Dear colleague,

The amount of peroxymonosulfuric acid in an equilibrated piranha bath follows from one equilibrium constant and three initial amounts. Below I derive the yield, identify the physical root, and obtain the limit for a large excess of acid with a bound on its error. The last part applies the formulas to your 4:1 mix.

\section*{Premises and conventions}

The reaction is
\begin{equation}
\mathrm{H_2SO_4 + H_2O_2 \rightleftharpoons H_2SO_5 + H_2O}.
\label{reaction}
\end{equation}
I label the four substances A (sulfuric acid), P (hydrogen peroxide), C (peroxymonosulfuric acid) and W (water). The premises are these.

\begin{enumerate}
\item The bath is one closed liquid phase at fixed temperature $T$ and pressure. Apart from proton transfer, reaction \eqref{reaction} is the one reaction that takes place, and it has reached equilibrium. In particular, no peroxide decomposes to oxygen.
\item The bath initially holds $a>0$ moles of A, $p>0$ moles of P, $w\ge 0$ moles of W and no C. The amount $w$ includes the water from both stock solutions.
\item Amounts are formal, which means that they are counted without regard to protonation. A pair $\mathrm{H_3O^+ + HSO_4^-}$, for example, counts as one A and one W.
\item The quotient of activity coefficients defined below has the same value in all compositions that are compared.
\end{enumerate}

Let $x$ be the number of moles of C at equilibrium. The fractional yield, referred to the peroxide supplied, is $y=x/p$.

\section*{From chemical potentials to a mole-based constant}

Each event of reaction \eqref{reaction} consumes one A and one P and makes one C and one W. The amounts at extent $x$ are therefore
\begin{equation}
n_A=a-x,\qquad n_P=p-x,\qquad n_C=x,\qquad n_W=w+x .
\label{balance}
\end{equation}
Their sum $N=a+p+w$ does not depend on $x$. None of the amounts may be negative, so $0\le x\le m$, where $m$ is the smaller of $a$ and $p$.

Write the chemical potential of each formal component as
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\!\left(\gamma_i\,\frac{n_i}{N}\right),
\label{mu}
\end{equation}
where $\mu_i^\circ$ depends on temperature and pressure, and $\gamma_i$ is the activity coefficient, taken as finite, positive and continuous. At fixed temperature and pressure the Gibbs energy changes with the extent as
\begin{equation}
\frac{dG}{dx}=\mu_C+\mu_W-\mu_A-\mu_P .
\label{slope}
\end{equation}
Insert \eqref{mu}. Two factors $1/N$ stand in the numerator of the combined logarithm and two in its denominator, so they cancel:
\begin{equation}
\frac{dG}{dx}=\Delta\mu^\circ+RT\ln\!\left(\Gamma\,\frac{n_C\,n_W}{n_A\,n_P}\right),\qquad
\Gamma=\frac{\gamma_C\gamma_W}{\gamma_A\gamma_P},
\label{slope2}
\end{equation}
with $\Delta\mu^\circ=\mu_C^\circ+\mu_W^\circ-\mu_A^\circ-\mu_P^\circ$.

As $x\to0$ the amount $n_C$ vanishes and the slope tends to $-\infty$. As $x\to m$ either $n_A$ or $n_P$ vanishes and the slope tends to $+\infty$. The minimum of $G$ therefore lies strictly inside the interval, and the slope is zero there. Setting \eqref{slope2} to zero gives
\begin{equation}
\frac{n_C\,n_W}{n_A\,n_P}=K,\qquad
K=\frac{1}{\Gamma}\exp\!\left(-\frac{\Delta\mu^\circ}{RT}\right).
\label{K}
\end{equation}
By the fourth premise $K$ is one number for all baths compared at the same temperature and pressure. It is dimensionless. It also has the same value whether it is written with moles, mole fractions or concentrations, because the total amount or the volume enters twice above and twice below.

\section*{The quadratic equation}

Put the balances \eqref{balance} into \eqref{K} and clear the denominator, which is positive inside the interval:
\begin{equation}
x(w+x)=K(a-x)(p-x).
\label{mass}
\end{equation}
The right side expands to $Kap-K(a+p)x+Kx^2$. Moving $wx+x^2$ across gives
\begin{equation}
(K-1)x^2-\bigl[K(a+p)+w\bigr]x+Kap=0 .
\label{quadratic}
\end{equation}

\section*{Which root is physical}

On $0\le x\le m$ the left side of \eqref{mass} rises strictly from zero. The right side falls strictly from $Kap>0$ to zero, since both of its factors decrease and are positive inside the interval. The two sides are therefore equal at exactly one point, and it satisfies $0<x<m$. This is the physical root.

To find it in closed form, define
\begin{equation}
B=K(a+p)+w,\qquad D=B^2-4(K-1)Kap .
\label{BD}
\end{equation}
Expanding the square and collecting terms gives
\begin{equation}
D=K^2(a-p)^2+2(a+p)Kw+w^2+4Kap ,
\label{Dpos}
\end{equation}
which is positive, so the square root is real. Let $f(x)$ be the left side of \eqref{quadratic}. It equals the right side of \eqref{mass} minus the left side. Hence $f(0)=Kap>0$ and $f(m)=-m(w+m)<0$.

\emph{Case $K>1$.} The parabola opens upward. It is positive at 0 and negative at $m$, so one root lies between 0 and $m$ and the other lies above $m$. The physical root is the smaller one, $(B-\sqrt D)/[2(K-1)]$.

\emph{Case $K<1$.} The product of the roots, $Kap/(K-1)$, is negative, so the physical root is the positive one. Here $D>B^2$, so $B-\sqrt D$ and $K-1$ are both negative, and the positive root is again $(B-\sqrt D)/[2(K-1)]$.

Multiply numerator and denominator by $B+\sqrt D$. The numerator becomes $B^2-D=4(K-1)Kap$, and the factor $K-1$ cancels:
\begin{equation}
\boxed{\,x=\frac{2Kap}{B+\sqrt D}\,}
\label{root}
\end{equation}

\emph{Case $K=1$.} Equation \eqref{quadratic} is linear, with solution $x=ap/(a+p+w)$. Formula \eqref{root} gives the same value, because then $\sqrt D=B=a+p+w$. It therefore covers every $K>0$.

If $a$, $p$ and $w$ are all multiplied by one factor, $B$ and $\sqrt D$ are multiplied by it too, and so is $x$. The fractional yield $y$ thus depends on the proportions of the bath and not on its size.

\section*{Acid in large excess}

Divide \eqref{mass} by $p$ and write $x=py$ in the first factor on the left and in the last factor on the right. This gives $y(w+x)=K(a-x)(1-y)$, or
\begin{equation}
y=\frac{K(a-x)}{K(a-x)+w+x}.
\label{yself}
\end{equation}
If the amounts of acid and water consumed or formed are dropped, that is, if $a-x$ is replaced by $a$ and $w+x$ by $w$, the result is the estimate
\begin{equation}
y_0=\frac{Ka}{Ka+w}.
\label{y0}
\end{equation}
To find the error of this replacement, subtract \eqref{yself} from \eqref{y0} over a common denominator. The numerator is $K[a(w+x)-(a-x)w]=Kx(a+w)$, so
\begin{equation}
y_0-y=\frac{Kx\,(a+w)}{(Ka+w)\,\bigl[K(a-x)+w+x\bigr]} .
\label{gap}
\end{equation}
The right side is positive, so the estimate lies above the equilibrium yield.

Now take $a>p$ and bound the two parts of \eqref{gap}. The ratio $(a+w)/(Ka+w)$ is at most 1 if $K\ge1$ and at most $1/K$ if $K<1$. The remaining part satisfies
\begin{equation}
\frac{Kx}{K(a-x)+w+x}<\frac{x}{a-x}<\frac{p}{a-p},
\end{equation}
where the first step drops the positive term $w+x$ and the second uses $x<p$. Together,
\begin{equation}
0<y_0-y<\max\!\left(1,\frac{1}{K}\right)\frac{p}{a-p}.
\label{bound}
\end{equation}
At fixed $K$ the error vanishes as $p/a\to0$, whatever the water content does meanwhile. This is the precise meaning of the statement that $x/p$ tends to $Ka/(Ka+w)$ with acid in large excess. If $w$ stays fixed while $a$ grows without limit, both $y$ and $y_0$ tend to 1. If $w$ grows in proportion to $a$, both tend to a value below 1.

The leading correction also follows from \eqref{gap}. Hold $a$ and $w$ fixed and let $p$ become small. Then $x=py_0$ to first order in $p$, and the square bracket tends to $Ka+w$. Hence
\begin{equation}
y=y_0-\frac{aK^2(a+w)}{(Ka+w)^3}\,p+O(p^2).
\label{corrected}
\end{equation}

\section*{The water that comes with the acid}

You mix stock solutions, so $w$ is tied to $a$ and $p$. Let the acid stock carry $\alpha$ moles of water per mole of A, and the peroxide stock $\beta$ moles of water per mole of P. Then
\begin{equation}
w=\alpha a+\beta p .
\label{stock}
\end{equation}
Equation \eqref{yself} can be written as $y=K/(K+r)$ with $r=(w+x)/(a-x)$. Since $x>0$, we have $r>w/a\ge\alpha$, and therefore
\begin{equation}
y<\frac{K}{K+\alpha}.
\label{ceiling}
\end{equation}
As $p/a\to0$, the ratio $w/a$ tends to $\alpha$, and by \eqref{bound} the yield tends to this ceiling. More of the same acid stock brings the yield up to the ceiling but not past it. To raise the ceiling at given $K$, you need an acid stock with less water.

\section*{How the yield responds to the recipe}

Take the logarithm of \eqref{mass} and form its total differential:
\begin{equation}
S\,dx+\frac{dw}{w+x}-\frac{da}{a-x}-\frac{dp}{p-x}=d\ln K ,
\label{differential}
\end{equation}
\begin{equation}
S=\frac1x+\frac1{w+x}+\frac1{a-x}+\frac1{p-x}>0 .
\label{S}
\end{equation}
Varying one quantity at a time gives
\begin{equation}
\frac{\partial x}{\partial\ln K}=\frac{1}{S},\qquad
\frac{\partial x}{\partial w}=-\frac{1}{S(w+x)},\qquad
\frac{\partial x}{\partial a}=\frac{1}{S(a-x)} .
\label{sens}
\end{equation}
The amount of C rises with $K$ and with added pure acid, and it falls with added water.

Added peroxide stock brings both P and water, with $dw=\beta\,dp$. Equation \eqref{differential} then gives
\begin{equation}
\frac{dx}{dp}=\frac{1}{S}\left(\frac1{p-x}-\frac{\beta}{w+x}\right).
\label{peroxide}
\end{equation}
By \eqref{stock}, $w+x>\beta p>\beta(p-x)$, so the bracket is positive. Under these premises, more peroxide stock gives more moles of C despite its water.

\section*{Your 4:1 mix}

Read 4:1 as a ratio of volumes measured before mixing, and the stated strengths as mass percentages with water as the remainder. Take 400~cm$^3$ of 96 percent acid and 100~cm$^3$ of 30 percent peroxide. The stock densities are assumed to be 1.8~g/cm$^3$ for the acid and 1.1~g/cm$^3$ for the peroxide, and the constant is assumed to be $K=2$ at the bath temperature. The yields below are therefore those of a model bath. With atomic masses of 1.008, 15.999 and 32.06~amu for H, O and S, the molar masses of A, P and W are 98.072, 34.014 and 18.015~g/mol.

Each amount is volume times density times mass fraction, divided by molar mass. The acid stock brings 1.60~mol of water and the peroxide stock 4.27~mol, which add up to $w$. The coefficients in \eqref{BD} are $B=21.91$~mol and $D=425.3$~mol$^2$, and \eqref{root} gives
\begin{equation}
x=0.643\ \mathrm{mol},\qquad y=\frac{x}{p}=0.663.
\end{equation}
The full balance is as follows.

\begin{center}
\begin{tabular}{lcc}
Substance & Initial / mol & Equilibrium / mol\\
\hline
$\mathrm{H_2SO_4}$ & 7.05 & 6.40\\
$\mathrm{H_2O_2}$ & 0.970 & 0.327\\
$\mathrm{H_2SO_5}$ & 0 & 0.643\\
$\mathrm{H_2O}$ & 5.87 & 6.52
\end{tabular}
\end{center}

The excess-acid estimate \eqref{y0} gives $y_0=0.706$. It is too high by 0.043, within the bound of 0.16 from \eqref{bound}. The first-order formula \eqref{corrected} gives 0.662, which is closer to the full solution.

The acid stock has $\alpha=0.227$, so the ceiling \eqref{ceiling} is 0.898. Because $K$ is assumed, its influence matters: from \eqref{sens}, $\partial y/\partial\ln K=0.209$ at this composition. For water, $\partial x/\partial w=-0.0312$, the change in moles of $\mathrm{H_2SO_5}$ per mole of water for a small addition.

More of the same acid stock brings the yield up to the ceiling \eqref{ceiling} but not past it, as the plot of yield against the volume ratio of the stocks shows for $K=2$ and the stock strengths and densities above. The full solution from \eqref{root} is still well below the ceiling at your 4:1 mix. The estimate \eqref{y0} lies above the full solution throughout, and the two draw together as the share of acid grows.

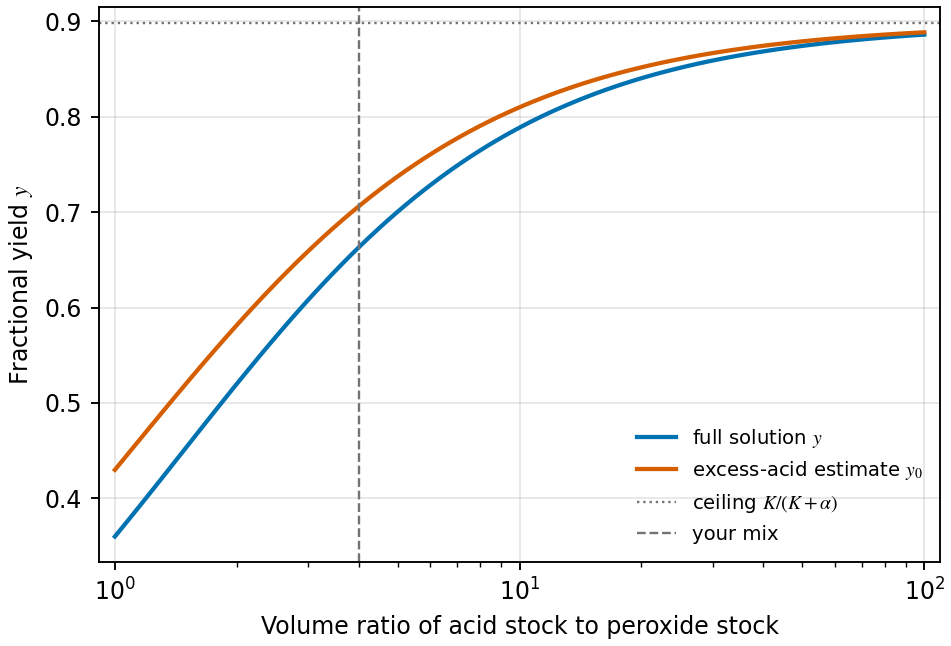

